# Chern–Simons magnetoelectric coupling, from Bloch bands to an even-layer film

## Conventions and premises

I work in SI units with electron charge $-e$, $e>0$, and define the magnetoelectric tensor as $\alpha_{ij}=\partial P_i/\partial B_j$ at zero electric field. I take independent electrons at zero temperature, fixed ions, and a tight-binding Hamiltonian with finite-range hopping and a diagonal position operator. The magnetic field enters through Peierls phases. I leave out the Zeeman coupling, so $\alpha$ is the orbital response.

The crystal is an insulator with vanishing Chern numbers, so its occupied Bloch states can be chosen smooth and periodic in $\mathbf k$. The Bloch phases of $H(\mathbf k)$ contain the orbital positions. I collect an orthonormal basis of the occupied space as the columns of a matrix $U(\mathbf k)$, which I call the frame. With $\partial_i=\partial/\partial k_i$ and repeated Cartesian indices summed, I define

$$Q=1-UU^\dagger,\qquad \Lambda=U^\dagger HU,\qquad A_i=iU^\dagger\partial_iU,\qquad V_i=Q\,\partial_iU .$$

Then $\partial_iU=V_i-iUA_i$, and the Berry curvature has two equivalent forms:

$$F_{ij}=\partial_iA_j-\partial_jA_i-i[A_i,A_j]=i\left(V_i^\dagger V_j-V_j^\dagger V_i\right).$$

I write $\int_k$ for $\int d^3k/(2\pi)^3$ over the Brillouin zone. The sign of a Hall conductance is fixed by $j_x=\sigma_{xy}E_y$.

## Problem 1. The occupied states in a magnetic field

*Find the correction to the frame to first order in a uniform field $\mathbf B$.*

**Solution.** The components of the kinetic wave vector obey

$$[\hat k_j,\hat k_l]=ib_{jl},\qquad b_{jl}=-\frac e\hbar\,\epsilon_{ijl}B_i .$$

Two successive hops $\mathbf R$ and $\mathbf R'$ therefore equal the single hop $\mathbf R+\mathbf R'$ times $\exp(-\tfrac i2b_{jl}R_jR'_l)$. I represent each operator by the Fourier transform of its matrix elements with the Peierls phase removed. To first order, the operator product becomes

$$f\star g=fg+\tfrac i2\,b_{jl}\,\partial_jf\,\partial_lg .$$

I look for a frame $W=U+US+X$, with $X=QX$ and with $S$ and $X$ of first order. It must be orthonormal, $W^\dagger\star W=1$, and span an invariant space, $H\star W=W\star(\Lambda+\Lambda_1)$, where $\Lambda_1$ is also of first order.

Orthonormality gives $S+S^\dagger=-\tfrac12b_{jl}\partial_jA_l$. The anti-Hermitian part of $S$ is a change of basis, which I set to zero:

$$S=-\tfrac14\,b_{jl}\,\partial_jA_l . \tag{1}$$

Multiplying the invariance condition by $Q$ removes $\Lambda_1$ and leaves

$$HX-X\Lambda=-\tfrac i2\,b_{jl}\left(Q\,\partial_jH\,\partial_lU-V_j\,\partial_l\Lambda\right).$$

Differentiating $HU=U\Lambda$ supplies two identities,

$$Q\,\partial_jH\,U=V_j\Lambda-HV_j,\qquad \partial_l\Lambda=U^\dagger\partial_lH\,U+i[A_l,\Lambda].$$

When I insert them together with $\partial_lU=V_l-iUA_l$, the terms on the right that contain $A_l$ combine into $\tfrac12b_{jl}(HV_jA_l-V_jA_l\Lambda)$. Hence

$$X=\tfrac12\,b_{jl}V_jA_l+Y, \tag{2}$$

$$HY-Y\Lambda=-\tfrac i2\,b_{jl}\left(Q\,\partial_jH\,V_l-V_j\,U^\dagger\partial_lH\,U\right). \tag{3}$$

The gap separates the spectrum of $\Lambda$ from that of $H$ in the empty space, so (3) has a unique solution with $Y=QY$. The correction thus consists of terms built from the frame alone and a term $Y$ that carries energy denominators across the gap.

## Problem 2. The polarization

*Show that the terms built from the frame give an isotropic coupling, and find its coefficient.*

**Solution.** The columns of $W$ define orthonormal Wannier functions in the field, and the polarization is $-e$ times the sum of their centres per cell volume. The commutator of the position $r_i$ with an operator is represented by $i\partial_i$. Up to a field-independent constant,

$$P_i=-e\int_k\operatorname{tr}\left(W^\dagger\star i\partial_iW\right).$$

The first-order term of the star product is a total derivative and integrates to zero. After an integration by parts, the change linear in the field is

$$\delta P_i=-2e\operatorname{Re}\int_k\operatorname{tr}\left[(US+X)^\dagger\,i\partial_iU\right].$$

I insert (1) and (2) and use the second form of $F_{ij}$:

$$\delta P_i=-e\int_k\tfrac12b_{jl}\operatorname{tr}\left(A_lF_{ji}-A_i\partial_jA_l\right)-2e\operatorname{Re}\int_k\operatorname{tr}\left(iY^\dagger V_i\right). \tag{4}$$

I call the last term the cross-gap part. To evaluate the first, I put $\mathbf B$ along $z$, so that $b_{xy}=-b_{yx}=-eB/\hbar$. For $i=x$ the derivative terms cancel, leaving a multiple of $\operatorname{tr}A_x[A_x,A_y]=0$. The same happens for $i=y$. For $i=z$ the integrand is

$$\frac{eB}{2\hbar}\operatorname{tr}\left[A_xF_{yz}+A_yF_{zx}+A_z(\partial_xA_y-\partial_yA_x)\right].$$

The two curvatures contribute $-2i\operatorname{tr}A_x[A_y,A_z]$ through their commutators. Since $\epsilon_{ijl}\operatorname{tr}A_iA_jA_l=3\operatorname{tr}A_x[A_y,A_z]$, the integrand equals $eBK/2\hbar$, with the Chern–Simons density

$$K=\epsilon_{ijl}\operatorname{tr}\left[A_i\partial_jA_l-\tfrac{2i}3A_iA_jA_l\right].$$

This density keeps its form under rotations of the axes, so the coefficient is the same for every field direction. Collecting the factors gives $\delta P_z=-e^2B\int d^3k\,K/(16\pi^3\hbar)$, that is,

$$\boxed{\;\alpha^{\rm CS}_{ij}=\frac{\theta\,e^2}{2\pi h}\,\delta_{ij},\qquad \theta=-\frac1{4\pi}\int d^3k\;\epsilon_{ijl}\operatorname{tr}\left[A_i\partial_jA_l-\tfrac{2i}3A_iA_jA_l\right].\;} \tag{5}$$

The full orbital tensor is (5) plus the cross-gap part of (4).

## Problem 3. Gauge freedom and symmetry

*Find how $\theta$ depends on the choice of frame. Then find the values allowed by time reversal or inversion.*

**Solution.** Any other smooth frame is $U'=Ug$ with $g(\mathbf k)$ unitary and periodic. Then $V_i'=V_ig$, and (3) gives $Y'=Yg$, so the cross-gap part is gauge invariant. The connection becomes $A_i'=g^\dagger A_ig+i\omega_i$, with $\omega_i=g^\dagger\partial_ig$. Substituting it and using $\epsilon_{ijl}\partial_j\omega_l=-\epsilon_{ijl}\omega_j\omega_l$, I find

$$K'=K-i\epsilon_{ijl}\,\partial_i\operatorname{tr}\left(\partial_jg\,g^\dagger A_l\right)+\tfrac13\epsilon_{ijl}\operatorname{tr}\,\omega_i\omega_j\omega_l .$$

The total derivative integrates to zero over the zone, which leaves

$$\theta'=\theta-2\pi\nu,\qquad \nu=\frac1{24\pi^2}\int d^3k\;\epsilon_{ijl}\operatorname{tr}\,\omega_i\omega_j\omega_l . \tag{6}$$

The winding number $\nu$ of a smooth periodic unitary matrix is an integer. For $g$ in SU(2) it is the degree of the map from the zone to the three-sphere. Thus $\theta$ is gauge invariant modulo $2\pi$, and $\alpha^{\rm CS}$ modulo $e^2/h$.

If time reversal is a symmetry, applying it to $U(-\mathbf k)$ produces another frame at $\mathbf k$, with $A_i'(\mathbf k)=A_i(-\mathbf k)^{\mathsf T}$. The quadratic term of $K$ changes sign through its derivative. The cubic term changes sign because transposition reverses the order of the factors. Inversion gives $A_i'(\mathbf k)=-A_i(-\mathbf k)$, which also reverses both terms.

In either case $K'(\mathbf k)=-K(-\mathbf k)$, so $\theta'=-\theta$. Together with (6), this requires

$$\theta=0\ \text{ or }\ \pi\pmod{2\pi}. \tag{7}$$

Time reversal flips $\mathbf B$ and keeps $\mathbf P$, while inversion flips $\mathbf P$ and keeps $\mathbf B$. The cross-gap tensor is single valued and must equal its own negative under either symmetry, so it vanishes.

## Problem 4. The surface Hall conductance

*For a crystal with no cross-gap part, find the Hall conductance of an insulating surface with outward normal $\hat{\mathbf n}$.*

**Solution.** The coupling corresponds to a term $-\alpha^{\rm CS}\,\mathbf E\cdot\mathbf B$ in the free energy density. The Maxwell relation then pairs $\mathbf P=\alpha^{\rm CS}\mathbf B$ with the magnetization $\mathbf M=\alpha^{\rm CS}\mathbf E$. At the surface these produce the bound charge $\mathbf P\cdot\hat{\mathbf n}$ and the bound current $\mathbf M\times\hat{\mathbf n}$. Both have the Hall form

$$\rho_s=\sigma_H\,\mathbf B\cdot\hat{\mathbf n},\qquad \mathbf j_s=\sigma_H\,\mathbf E\times\hat{\mathbf n},$$

and the bulk contributes $\alpha^{\rm CS}$ to $\sigma_H$.

Near the surface, the occupied space consists of the bulk Wannier functions and a remainder confined to the surface. The remainder is a two-dimensional set of filled bands. By the Thouless–Kohmoto–Nightingale–den Nijs theorem, its Hall conductance is an integer $n$ times $e^2/h$. Therefore

$$\sigma_H=\left(n+\frac\theta{2\pi}\right)\frac{e^2}h . \tag{8}$$

A gauge change lowers $\theta$ by $2\pi\nu$ and raises $n$ by $\nu$, leaving $\sigma_H$ unchanged.

For a slab normal to $z$, the top face has $\sigma_{xy}=\sigma_H$ and the bottom face has $\sigma_{xy}=-\sigma_H$. Their sum is $(n_{\rm top}-n_{\rm bot})e^2/h$. If $\theta=\pi$ and the two integers agree, the faces carry opposite half-integer conductances and the slab has no net Hall conductance.

## Problem 5. The angle of a layered antiferromagnet

*I represent a MnBi₂Te₄ film by a model stack whose structure and parameters are all assumed. Layers $\ell=1,\dots,N$ have spacing $c$ and an exchange field along $z$ that alternates from layer to layer. Each layer holds a lower and an upper sheet, $\tau_z=+1$ and $-1$, both placed at the layer's centre. With spin Pauli matrices $s_i$ and wave vectors in units of the inverse lattice constants,*

$$H=w\,(s_x\sin k_x+s_y\sin k_y)\,\tau_z+T-Js_z . \tag{9}$$

*Here $w>0$, and $J$ is diagonal with the value $(-1)^\ell m$ on both sheets of layer $\ell$, where $m>0$. The hopping matrix $T$ joins the two sheets of a layer by $\tilde t_1=t_1+t_0(2-\cos k_x-\cos k_y)$ and facing sheets of adjacent layers by $t_2$. Find $\theta$ of the infinite stack for $0<t_1<t_2$ and $t_1+2t_0>\sqrt{t_2^2+m^2}$.*

**Solution.** I begin at $m=0$, where the cell is one layer and

$$H=d_1s_x\tau_z+d_2s_y\tau_z+d_3\tau_x+d_4\tau_y,$$

$$d=(w\sin k_x,\;w\sin k_y,\;\tilde t_1+t_2\cos k_z,\;t_2\sin k_z).$$

In the basis $(\uparrow+,\ \downarrow-,\ \uparrow-,\ \downarrow+)$ this reads

$$H=\begin{pmatrix}0&q^\dagger\\ q&0\end{pmatrix},\qquad q=\begin{pmatrix}d_3+id_4&-d_1+id_2\\ d_1+id_2&d_3-id_4\end{pmatrix}.$$

The matrix $g=q/|d|$ belongs to SU(2). A smooth frame for the two bands at energy $-|d|$ is

$$U=\frac1{\sqrt2}\begin{pmatrix}1\\-g\end{pmatrix},\qquad A_i=\tfrac i2\,\omega_i .$$

The quadratic and cubic terms of $K$ give $\tfrac14$ and $-\tfrac1{12}$ times $\epsilon_{ijl}\operatorname{tr}\omega_i\omega_j\omega_l$. Their sum is $\tfrac16$, so (5) and (6) yield $\theta=-\pi\nu$.

I find the degree $\nu$ by counting the points where $g=-1$. They require $d_1=d_2=d_4=0$ and $d_3<0$. Under the stated inequalities there is one such point, $\mathbf k=(0,0,\pi)$. The Jacobian of $(d_1,d_2,d_4)$ there is $-w^2t_2\neq0$. Hence $|\nu|=1$ and $\theta=\pi$ modulo $2\pi$.

Next I double the cell, which leaves the polarization and hence $\theta$ unchanged, and raise the exchange from zero to $m$. Inversion about a layer's centre remains a symmetry, so (7) holds throughout, and $\theta$ cannot change while the gap is open.

The first term of (9) anticommutes with the rest, so

$$H^2=d_1^2+d_2^2+(T-Js_z)^2 .$$

A zero eigenvalue needs both $d_1=d_2=0$ and a vanishing determinant of the four-sheet cell. With $\varphi$ the Bloch phase across that cell,

$$\det(T\pm J)=(m^2+t_2^2-\tilde t_1^{\,2})^2+2\tilde t_1^{\,2}t_2^2\,(1-\cos\varphi).$$

Where $d_1=d_2=0$, the hopping $\tilde t_1$ equals $t_1$, $t_1+2t_0$ or $t_1+4t_0$. The first value lies below $t_2$ and the other two lie above $\sqrt{t_2^2+m^2}$. The determinant stays positive along the whole path, and the antiferromagnetic stack has $\theta=\pi$ with no cross-gap part.

## Problem 6. Where the induced charge sits in a film

*For the film I adopt the Dirac-cone form of the model, with $\tilde t_1=t_1$, an assumed velocity $v$, and wave vectors in ordinary units:*

$$H=\hbar v\,(k_xs_x+k_ys_y)\,\tau_z+T-Js_z .$$

*The Fermi level is at zero, and charge is counted from half filling of each Landau level. Find the charge of each layer in a field $B>0$ along $z$, and show that the total vanishes for even $N$.*

**Solution.** The commutator in Problem 1 makes $\hat k_x-i\hat k_y=\sqrt{2eB/\hbar}\;\hat a$, where $\hat a$ is an oscillator lowering operator. Each Landau level holds $eB/h$ states per unit area.

For level $p\ge1$, the states $|p-1,\uparrow\rangle$ and $|p,\downarrow\rangle$ on all sheets form a closed block,

$$H_p=v\sqrt{2\hbar eBp}\;s_x\tau_z+T-Js_z .$$

The operator $s_y\tau_z$ anticommutes with $H_p$ and acts within each sheet. It pairs every occupied state with an empty one of equal weight on each sheet. These levels therefore leave every sheet half filled.

The level $p=0$ consists of the states $|0,\downarrow\rangle$. Its Hamiltonian is the $2N\times2N$ matrix

$$L=T+J,$$

an open chain with hoppings $t_1,t_2,t_1,\dots,t_1$. Provided $L$ has no zero eigenvalue, its occupied projector is $\tfrac12(1-\operatorname{sgn}L)$. The charge per area of layer $\ell$ is then $\rho_\ell=\sigma_\ell B$, with

$$\sigma_\ell=\frac{e^2}{2h}\sum_{a\in\ell}(\operatorname{sgn}L)_{aa}, \tag{10}$$

where $a$ runs over the two sheets of the layer.

For even $N$, reversing the order of the sheets keeps $T$ and flips $J$. Conjugation by $\tau_z$ flips $T$ and keeps $J$. Together they send $L$ to $-L$, so

$$\sigma_{N+1-\ell}=-\sigma_\ell .$$

The total induced charge vanishes. By the Středa formula $\sigma_{xy}=\partial\rho/\partial B$, so does the Hall conductance of the insulating film. Conjugation by $\tau_z$ also shows that reversing all the exchange fields reverses every $\sigma_\ell$.

## Problem 7. The even-layer film

*Take the assumed values $t_1=$ 50 meV, $t_2=$ 100 meV and $m=$ 30 meV for the MnBi₂Te₄ film model. Find the gap, the coefficient $\alpha_{zz}$ and the surface Hall conductance, and compare with (5) and (8). For six layers with an assumed spacing $c=$ 1 nm, find to linear order the polarization in a field of 1 T and the magnetization in an internal electric field of 0.001 V/nm, both along $z$.*

**Solution.** Let $Z$ be the diagonal matrix with the value $\ell-(N+1)/2$ on the sheets of layer $\ell$. I divide the induced dipole per area by $B$ and by the thickness $Nc$. Using (10) and the Hellmann–Feynman theorem, I obtain the $zz$ coefficient

$$\alpha_N=\frac{e^2}{2hN}\operatorname{tr}(Z\operatorname{sgn}L)=\frac{e^2}{2hN}\,\frac{\partial}{\partial\eta}\operatorname{tr}|L+\eta Z|\,\Big|_{\eta=0}. \tag{11}$$

Both $v$ and $c$ have dropped out. At zero field the squared energies are $(\hbar vk)^2+\lambda^2$, where $\lambda$ runs over the eigenvalues of $L$, so the gap is $2\min|\lambda|$.

For two layers the eigenvalues are $\pm\lambda_1$ and $\pm\lambda_2$. The trace of $L^2$ gives $\lambda_1^2+\lambda_2^2$, and the determinant gives $\lambda_1^2\lambda_2^2$. Since $Z=\tfrac12\partial L/\partial m$ in this case,

$$\alpha_2=\frac{e^2}{4h}\,\frac{\partial}{\partial m}\sqrt{2m^2+2t_1^2+t_2^2+2\sqrt{(m^2-t_1^2)^2+m^2t_2^2}} .$$

For thicker films I diagonalize $L$ numerically. The table includes $\delta_N=N(1-2h\alpha_N/e^2)$, and all its entries are properties of the model.

| $N$ | Gap (meV) | $\alpha_N$ in units of $e^2/h$ | $\delta_N$ |
|---|---|---|---|
| 2 | 53.6 | 0.195 | 1.22 |
| 4 | 38.0 | 0.355 | 1.16 |
| 6 | 37.1 | 0.406 | 1.13 |
| 8 | 37.0 | 0.429 | 1.13 |
| 12 | 37.0 | 0.453 | 1.13 |

Every film listed is gapped, as (10) requires. The projector of a gapped chain decays exponentially with distance. In a thick film, $\sigma_\ell$ is therefore an alternating bulk part $(-1)^\ell\bar\sigma$ plus an excess localized at each face. I separate the surface from the alternating part by giving half weight to an interior layer $\ell_0$:

$$\sigma_{\rm top}=\tfrac12\sigma_{\ell_0}+\sum_{\ell>\ell_0}\sigma_\ell .$$

Moving $\ell_0$ by one step changes this sum by half the total of two adjacent layers, which is zero in the bulk. For $N=12$ and $\ell_0=6$, I find $\sigma_{\rm top}=$ 0.500 $e^2/h$. This agrees with (8) for $\theta=\pi$ and $n=0$. The bottom face has the opposite $\sigma_{xy}$, so its integer is also zero.

To find the thickness dependence, let the excess at the top total $\sigma_e$ and lie at a mean depth $\zeta$ below the face. Then $\sigma_{\rm top}=\sigma_e+\bar\sigma/2$, and the dipole per area and per unit field is

$$\tfrac12\bar\sigma Nc+\sigma_e(Nc-2\zeta)=\sigma_{\rm top}Nc-2\sigma_e\zeta .$$

The last term is independent of $N$, so for thick even-layer films

$$\alpha_N\simeq\frac{e^2}{2h}\left(1-\frac{\delta}{N}\right).$$

The last two rows of the table agree on $\delta$ within one percent and give $\delta=$ 1.13. The limit for large $N$ is the Chern–Simons value (5) at $\theta=\pi$, namely $e^2/2h=$ 1.94 × 10⁻⁵ S.

Compared with the thick-film form at $\delta=$ 1.13, the values of $\alpha_N$ from (11) lie close to the curve from four layers on, and only the two-layer film falls clearly below it. The plot holds $t_1=$ 50 meV, $t_2=$ 100 meV and $m=$ 30 meV fixed. The coefficient approaches $e^2/2h$ from below, with a deficit that decays only as $1/N$.

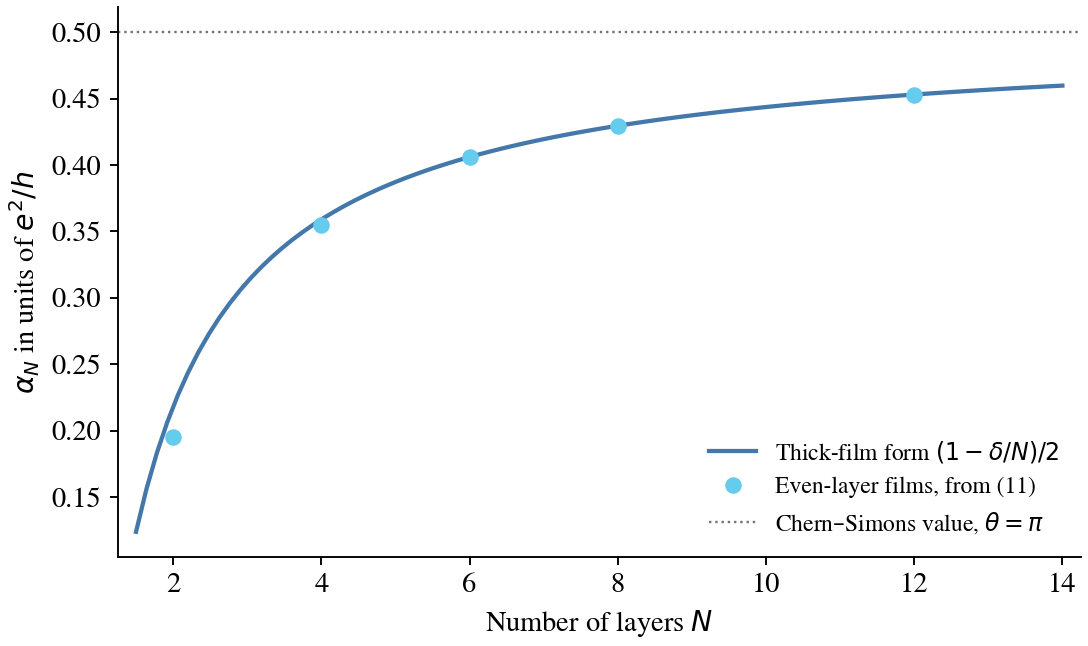

The six-layer model film reaches 81.1 percent of that limit, with $\alpha_6=$ 1.57 × 10⁻⁵ S. The electric field shifts each level by at most half the potential energy drop across the film, $eE_z(N-1)c=$ 5.0 meV. This drop is smaller than the gap, so the film remains insulating. To linear order, the magnetic field induces $P_z=\alpha_6B=$ 1.57 × 10⁻⁵ C/m², and the electric field induces $M_z=\alpha_6E_z=$ 15.7 A/m. The film's net Hall conductance is zero. Reversing the antiferromagnetic order reverses $P_z$ and $M_z$. In the thick-film limit this reversal keeps $\theta=\pi$ and changes $n$ from $0$ to $-1$ on both faces, taking the coupling from $+e^2/2h$ to $-e^2/2h$.